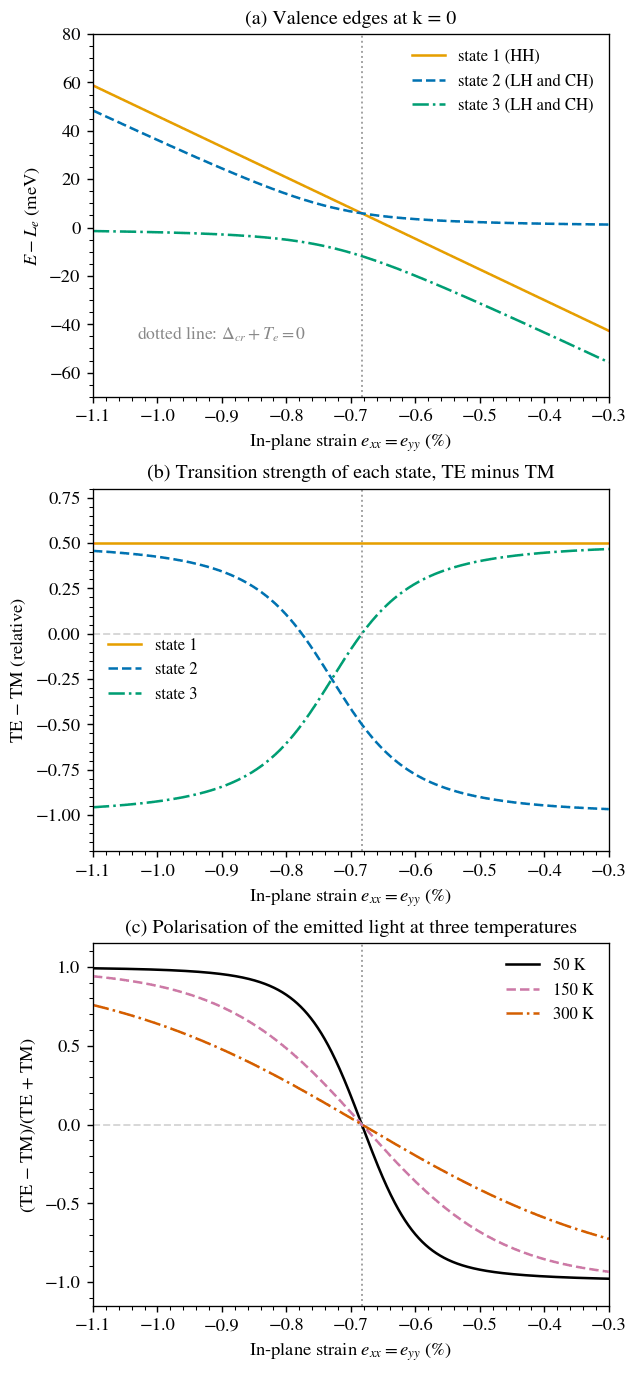

**Prediction: if the spin–orbit splitting $\Delta_{so}$ were doubled, the three curves in panel (c) would still pass through zero together, at the same strain as now.**

The figure comes from a six-band $k\cdot p$ model of the valence band of a wurtzite layer grown along its $c$ axis. TE light has its electric field perpendicular to $c$, TM light along it. The argument starts on the dotted line.

Follow that line down through panel (b). State 3 contributes no net polarisation there, while states 1 and 2 have equal and opposite values. Panel (a) shows that these two states also have the same energy at this strain, so heat populates them equally. Their contributions cancel at 50 K, at 300 K, and at any other temperature.

The cancellation has a reason in symmetry. On the dotted line the strain term $T_e$ exactly offsets the crystal-field splitting $\Delta_{cr}$, and nothing in the model's band-edge energies singles out the $c$ axis any longer. Spin–orbit coupling remains, but it has no preferred direction in this model. It can separate the levels into a pair and a single state, yet it can't make either group favour TE or TM. Doubling it therefore leaves the zero where it is.

Other features must change:

- **Panel (a).** The distance on the dotted line between the orange–blue crossing and the teal curve is $\Delta_{so}$ itself. It should double, with the crossing rising to about 12 meV and the teal curve falling to about −24 meV.
- **Panel (b).** The mixing of states 2 and 3 depends only on the ratio $(\Delta_{cr}+T_e)/\Delta_{so}$, and $T_e$ is proportional to strain. Every feature of the blue and teal curves should thus move to twice its present distance from the dotted line. The blue curve now crosses zero near −0.775 %, about 0.095 percentage points to the left of the line; it should cross near −0.87 %. The teal curve's zero lies on the line and stays there.
- **Panel (c).** The 50 K curve should pass through zero less steeply, because the character of state 2 now changes over a wider range of strain.

The shared zero needs one more condition: the populations here follow from the band-edge energies alone, with equal densities of states for all three bands. Give states 1 and 2 different densities of states, and equal energy no longer means equal population. The cancellation on the dotted line would then fail, and the three curves would in general lose their common zero. Spin–orbit coupling, however strong, can't do that by itself.

Time and hardware: a run of the calculation behind this needed 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
